# The mode-coupling kernel and the two-plasmon threshold

## Problem

A spin-unpolarised electron gas in three dimensions, at zero temperature and in a volume $V$, has density $n=k_F^3/3\pi^2$, Fermi energy $E_F=k_F^2/2m$ and plasma frequency $\omega_p=(4\pi ne^2/m)^{1/2}$. Use Gaussian units with $\hbar=1$ and $v_q=4\pi e^2/q^2$. Response functions are retarded, with negative imaginary parts for $\omega>0$.

Start from the stress form of the long-wavelength exchange-correlation kernel,

$$\mathrm{Im}f_L(\omega)=-\frac{\pi}{n^2V}\sum_\lambda|\langle\lambda|\Pi_{zz}|0\rangle|^2\,\delta(\omega-\omega_\lambda),\tag{1}$$

where $\omega_\lambda$ is the excitation energy of the state $\lambda$. The transverse kernel $f_T$ has $\Pi_{xz}$ in place of $\Pi_{zz}$. Up to a constant, the stress is

$$\Pi_{ij}=K_{ij}+\frac1{2V}\sum_{\mathbf q\ne0}v_q(\delta_{ij}-2\hat q_i\hat q_j)\rho_{\mathbf q}\rho_{-\mathbf q},\qquad K_{ij}=\sum_l\frac{p_{li}p_{lj}}m,\tag{2}$$

with $\rho_{\mathbf q}=\sum_l e^{-i\mathbf q\cdot\mathbf r_l}$. Decouple each four-point function into products of two-point functions, with no exchange correction. Find the kernels, the shear viscosity $\eta=-n^2\lim_{\omega\to0}\mathrm{Im}f_T/\omega$, and the behaviour near $2\omega_p$.

Use two models for the density response $\chi$.

**Model I**, for $\omega\ll E_F$, is the particle-hole continuum with Thomas–Fermi screening. Its spectrum vanishes for $q>2k_F$, and for $q<2k_F$

$$\mathrm{Im}\chi=-\left(\frac{W_q}{v_q}\right)^2\frac{m^2\omega}{2\pi q},\qquad W_q=\frac{4\pi e^2}{q^2+\kappa^2},\qquad\kappa^2=\frac{4me^2k_F}{\pi}.$$

**Model II**, for $\omega>\omega_p$, is a single plasmon pole that exhausts the f-sum rule:

$$v_q\,\mathrm{Im}\chi=-\frac{\pi\omega_p^2}{2\omega_q}\,\delta(\omega-\omega_q),\qquad\omega_q^2=\omega_p^2+4\alpha\omega_pE_q+E_q^2,\qquad E_q=\frac{q^2}{2m}.$$

At small $q$ this gives $\omega_q\simeq\omega_p+\alpha q^2/m$, with $\alpha>0$. In both models, take any other response function to be that of free electrons.

As a stand-in for potassium, take an assumed Wigner–Seitz radius of 5 Bohr radii and an assumed $\alpha$ = 0.1, which makes the dispersion nearly flat at small $q$. All numbers below belong to this model. It has $n$ = 1.29 × 10²² cm⁻³, $E_F$ = 2.00 eV and $\hbar\omega_p$ = 4.22 eV.

## 1. A wrong attempt

**This attempt is wrong. Its faulty line and its false conclusions carry the label W.**

The kinetic stress changes at a rate given by force times velocity. With the particle current $\mathbf j_{\mathbf q}$, and with operator products symmetrised,

$$\dot K_{ij}=-\frac iV\sum_{\mathbf q}v_q\,\rho_{\mathbf q}\,(q_i\,j_{-\mathbf q,j}+q_j\,j_{-\mathbf q,i}).\tag{3}$$

The attempt argues that the Coulomb force couples to the density, so that the continuity equation $\dot\rho_{-\mathbf q}=i\mathbf q\cdot\mathbf j_{-\mathbf q}$ can eliminate the current:

$$\mathbf j_{-\mathbf q}=-\frac{i\hat{\mathbf q}}q\,\dot\rho_{-\mathbf q}.\tag{W1}$$

Equation (3) then becomes the time derivative of $-V^{-1}\sum v_q\hat q_i\hat q_j\rho_{\mathbf q}\rho_{-\mathbf q}$. Between states of different energy, the stress (2) therefore acts as

$$\Pi^{(1)}_{ij}=\frac1{2V}\sum_{\mathbf q}v_q(\delta_{ij}-4\hat q_i\hat q_j)\rho_{\mathbf q}\rho_{-\mathbf q}.\tag{4}$$

After decoupling, the spectrum of a product is the convolution of the spectra $-\mathrm{Im}\chi/\pi$ of its factors. The four densities can be paired in two ways, so (4) contributes $-aA(\omega)$ to (1), with $a=\tfrac12\langle(\delta_{ij}-4\hat q_i\hat q_j)^2\rangle$ for the component in question and

$$A(\omega)=\frac1{n^2}\int\frac{d^3q}{(2\pi)^3}\,v_q^2\int_0^\omega\frac{d\omega'}\pi\,\mathrm{Im}\chi(q,\omega')\,\mathrm{Im}\chi(q,\omega-\omega').\tag{5}$$

The angular averages $\langle\hat q_z^2\rangle=1/3$, $\langle\hat q_z^4\rangle=1/5$ and $\langle\hat q_x^2\hat q_z^2\rangle=1/15$ give

$$a_L=\frac12\left(1-\frac83+\frac{16}5\right)=\frac{23}{30},\qquad a_T=\frac12\cdot\frac{16}{15}=\frac8{15}.$$

In model I the frequency integral is $\int_0^\omega\omega'(\omega-\omega')\,d\omega'=\omega^3/6$. With $x=q/2k_F$ and $s=\kappa/2k_F$,

$$A=\frac{m^4e^4M}{24\pi^3n^2k_F^3}\,\omega^3,\qquad M=\int_0^1\frac{x^4\,dx}{(x^2+s^2)^4}.\tag{6}$$

In model II the convolution leaves $\delta(\omega-2\omega_q)$, so $A=0$ below $2\omega_p$. Above it the delta function selects the wave number $q_*=\sqrt{2mE_*}$, where

$$E_*=\sqrt{4\alpha^2\omega_p^2+\omega^2/4-\omega_p^2}-2\alpha\omega_p.$$

The slope there is $d\omega_q/dq=2q_*(2\alpha\omega_p+E_*)/m\omega$, and hence

$$A=\frac{m\,\omega_p^4\,q_*}{8\pi n^2\omega\,(2\alpha\omega_p+E_*)}.\tag{7}$$

The attempt concludes:

$$\mathrm{Im}f_{L,T}=-a_{L,T}A,\qquad\frac{\mathrm{Im}f_T}{\mathrm{Im}f_L}=\frac{16}{23},\qquad\eta=0.\tag{W2}$$

It also concludes that model II has no absorption up to $2\omega_p$.

## 2. The symptom

By (6), the attempt makes $\mathrm{Im}f_T$ vanish as $\omega^3$. A direct count of collisions gives a term linear in $\omega$.

Let two electrons scatter from $\mathbf p_1,\mathbf p_2$ to $\mathbf p_1+\mathbf q,\mathbf p_2-\mathbf q$, and put $\mathbf P=\mathbf p_1-\mathbf p_2+\mathbf q$. The changes of energy and of kinetic stress are

$$\omega=\frac{\mathbf q\cdot\mathbf P}m,\qquad\Delta K_{xz}=\frac{q_xP_z+q_zP_x}m.\tag{8}$$

As $\omega\to0$, $\mathbf P$ becomes perpendicular to $\mathbf q$, but $\Delta K_{xz}$ stays finite. The two initial momenta then lie on circles of radius $(k_F^2-q^2/4)^{1/2}$ about the direction of $\mathbf q$. Their azimuths are independent, so $\langle P^2\rangle=2(k_F^2-q^2/4)$. The average over orientations of the perpendicular pair $\mathbf q,\mathbf P$ gives $\langle\Delta K_{xz}^2\rangle=q^2\langle P^2\rangle/5m^2$.

Treat $W_q$ as a weak static interaction, with direct scattering and no exchange. Since $\langle\lambda|[H,K_{xz}]|0\rangle=\omega\langle\lambda|K_{xz}|0\rangle$, the first-order matrix element of $K_{xz}$ has magnitude $W_q|\Delta K_{xz}|/V\omega$. The potential stress lacks the factor $1/\omega$ and drops out of the leading term.

The density of free particle-hole pairs per unit volume and energy is $D(q,\omega)=m^2\omega/2\pi^2q$. With a factor $1/2$ to count each two-pair state once, (1) gives

$$\begin{aligned}-\mathrm{Im}f_T&\simeq\frac\pi{2n^2}\int\frac{d^3q}{(2\pi)^3}\frac{W_q^2\langle\Delta K_{xz}^2\rangle}{\omega^2}\int_0^\omega D(q,\omega')D(q,\omega-\omega')\,d\omega'\\&=\frac{m^2\omega}{240\pi^5n^2}\int_0^{2k_F}q^2W_q^2\left(k_F^2-\frac{q^2}4\right)dq.\end{aligned}\tag{9}$$

The integrand is positive. Thus $\eta>0$, which contradicts (W2).

## 3. The faulty line

The fault is (W1). The continuity equation fixes the component of the current along $\mathbf q$ and leaves the two perpendicular components free. The correct line is

$$\mathbf j_{-\mathbf q}=-\frac{i\hat{\mathbf q}}q\,\dot\rho_{-\mathbf q}+\mathbf j^T_{-\mathbf q},\qquad\mathbf q\cdot\mathbf j^T_{-\mathbf q}=0.\tag{10}$$

The force in (3) points along $\mathbf q$, but the velocity that multiplies it need not. In the collision (8), line (W1) amounts to keeping the component $m\omega/q$ of $\mathbf P$ along $\mathbf q$ and discarding the rest. That leaves $\Delta K_{xz}=2\omega\hat q_x\hat q_z$, which cancels the $1/\omega$ of the matrix element and turns the linear law into a cubic one.

## 4. The mended derivation

### The transverse channel

Insert (10) in (3). The longitudinal part reproduces (4). For the transverse part use $\langle\lambda|\dot K_{ij}|0\rangle=i\omega\langle\lambda|K_{ij}|0\rangle$, where $\omega$ is the total excitation energy. The stress gains the term

$$\Pi^{(2)}_{ij}=-\frac1{\omega V}\sum_{\mathbf q}v_q\,\rho_{\mathbf q}\,(q_i\,j^T_{-\mathbf q,j}+q_j\,j^T_{-\mathbf q,i}).\tag{11}$$

By isotropy, the density and the transverse current are uncorrelated. After decoupling there is therefore no cross term between (4) and (11), and a single pairing survives in the square of (11): density with density, current with current.

The transverse current response is $(\delta_{ij}-\hat q_i\hat q_j)\chi_T$. Contracting this projector with the vectors in (11) gives the angular weights

$$b_L=4\langle\hat q_z^2(1-\hat q_z^2)\rangle=\frac8{15},\qquad b_T=\langle\hat q_x^2+\hat q_z^2-4\hat q_x^2\hat q_z^2\rangle=\frac25.$$

The result is the mode-coupling kernel of Nifosì, Conti and Tosi:

$$\boxed{\begin{aligned}\mathrm{Im}f_{L,T}(\omega)=-\frac1{n^2}\int\frac{d^3q}{(2\pi)^3}\,v_q^2\int_0^\omega\frac{d\omega'}\pi&\left[a_{L,T}\,\mathrm{Im}\chi(q,\omega')+b_{L,T}\frac{q^2}{\omega^2}\,\mathrm{Im}\chi_T(q,\omega')\right]\\&\times\mathrm{Im}\chi(q,\omega-\omega')\end{aligned}}\tag{12}$$

with $(a_L,a_T,b_L,b_T)=(23/30,\,8/15,\,8/15,\,2/5)$. Its premises are zero temperature, the long-wavelength limit and the decoupling. Write it as $\mathrm{Im}f_{L,T}=-a_{L,T}A-b_{L,T}B$, which defines $B(\omega)$.

Since $b_L=\tfrac43b_T$, the combination $\mathrm{Im}f_L-\tfrac43\mathrm{Im}f_T=-A/18$ is the same in (12) and (W2). A check of this bulk combination cannot reveal the slip.

### The transverse spectrum

For free electrons, with $\mathbf q$ along $z$, a transition has the weight $p_x^2/m^2$. Energy conservation at frequency $\nu$ cuts a disc from the Fermi sphere, and the integral of $p_x^2$ over a disc of radius $R$ is $\pi R^4/4$. Summing over spin and subtracting the Pauli-blocked transitions gives

$$\mathrm{Im}\chi_T(q,\nu)=-\frac{(k_F^2-p_-^2)_+^2-(k_F^2-p_+^2)_+^2}{16\pi mq},\qquad p_\pm=\frac{m\nu}q\pm\frac q2,\tag{13}$$

where $(y)_+=\max(y,0)$. For $\nu\to0$ and $q<2k_F$ this becomes $-\nu(k_F^2-q^2/4)/4\pi q$.

### Low frequency: model I

With this linear form, the convolution again yields $\omega^3/6$, now divided by $\omega^2$:

$$B=\frac{m^2\omega}{96\pi^5n^2}\int_0^{2k_F}q^2W_q^2\left(k_F^2-\frac{q^2}4\right)dq=\frac{m^2e^4k_FJ}{12\pi^3n^2}\,\omega,\tag{14}$$

$$J=\int_0^1\frac{x^2(1-x^2)}{(x^2+s^2)^2}\,dx=\frac{1+3s^2}{2s}\arctan\frac1s-\frac32.$$

Multiplied by $b_T=2/5$, (14) equals the collision count (9), so the symptom is removed. The low-frequency results are

$$\eta=\frac{m^2e^4k_FJ}{30\pi^3},\qquad\lim_{\omega\to0}\frac{\mathrm{Im}f_T}{\mathrm{Im}f_L}=\frac{b_T}{b_L}=\frac34.\tag{15}$$

### The threshold: model II

The plasmon pole removes the frequency integral from $B$:

$$B=\frac{e^2\omega_p^2}{\pi n^2\omega^2}\int_{\omega_q<\omega}\frac{q^2\,dq}{\omega_q}\,\bigl[-\mathrm{Im}\chi_T(q,\omega-\omega_q)\bigr].\tag{16}$$

This term describes one plasmon together with one transverse particle-hole pair. It is positive for $\omega>\omega_p$, because $\omega-\omega_q$ then equals $E_q$ at some $q$, where $p_-=0$ and (13) is nonzero. It is continuous at $2\omega_p$, because its integrand and its upper limit are continuous in $\omega$.

The two-plasmon part remains (7). For $0<\omega-2\omega_p\ll4\alpha^2\omega_p$ and small $\alpha$, one has $q_*^2\simeq m(\omega-2\omega_p)/2\alpha$, and therefore

$$A\simeq\frac{\omega_p^2}{32\sqrt2\,\pi n^2}\left(\frac m\alpha\right)^{3/2}\sqrt{\omega-2\omega_p}.\tag{17}$$

The two-plasmon part starts as a square root, with a coefficient that grows as $\alpha^{-3/2}$ when the dispersion flattens. In the mended kernel it rises from the background $b_{L,T}B(2\omega_p)$ instead of from zero.

## 5. The size of the error

**Low frequency.** The model has $s$ = 0.911, $J$ = 0.0936 and $M$ = 0.0455. Equation (15) gives $\eta$ = 0.0202 $n\hbar$, or 2.75 × 10⁻⁸ Pa s, where the attempt gives zero. From (6) and (14), the ratio of the kept term to the dropped term in $\mathrm{Im}f_T$ is

$$\frac{a_TA}{b_TB}=\frac M{6J}\left(\frac\omega{E_F}\right)^2.$$

At $\omega$ = 0.1 $E_F$ this ratio is 8.1 × 10⁻⁴.

**Near the threshold.** Equation (17) reads $A\simeq C\,(\omega_p/n)\sqrt{\omega/\omega_p-2}$ with $C$ = 7.10, for distances from the threshold small against $4\alpha^2\hbar\omega_p$ = 0.169 eV. The table uses the full expression (7) and a numerical integration of (16). The kernels are in units of $\omega_p/n$, and the missed share is $bB/(aA+bB)$.

| $\omega/\omega_p$ | $-\mathrm{Im}f_L$, wrong | $-\mathrm{Im}f_L$, mended | Share missed in $\mathrm{Im}f_L$ | Share missed in $\mathrm{Im}f_T$ |
|---|---|---|---|---|
| 1.5 | 0 | 0.0456 | all | all |
| 2 | 0 | 0.0329 | all | all |
| 2.001 | 0.169 | 0.202 | 16 % | 17 % |
| 2.1 | 0.732 | 0.762 | 3.9 % | 4.2 % |

At 2.1 $\omega_p$ the two-plasmon term has grown so far that the attempt misses less than a tenth of either kernel. Between $\omega_p$ and $2\omega_p$ it misses the whole absorption of model II, and at low frequency it misses the whole shear viscosity of model I.

Restoring the transverse current in (10) adds the term $b_LB$ to the attempt's $a_LA$, and the figure shows $-\mathrm{Im}f_L$ of model II with and without it, from (7) and (16), for a Wigner–Seitz radius of 5 Bohr radii and $\alpha$ = 0.1. Below $2\omega_p$ the wrong kernel vanishes, while the mended one absorbs through one plasmon together with one transverse particle-hole pair. At $2\omega_p$ the two-plasmon term sets in as a square root, in the mended kernel from a background of 0.0329 $\omega_p/n$, and soon dominates both curves.

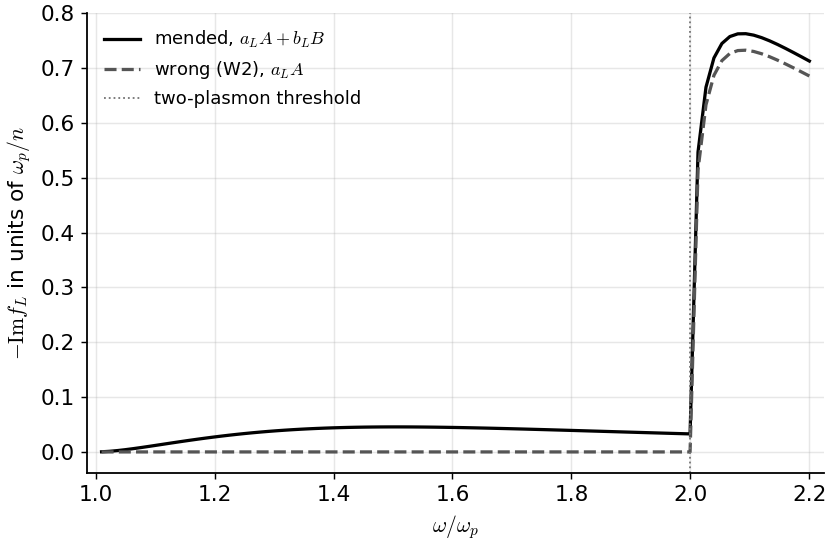

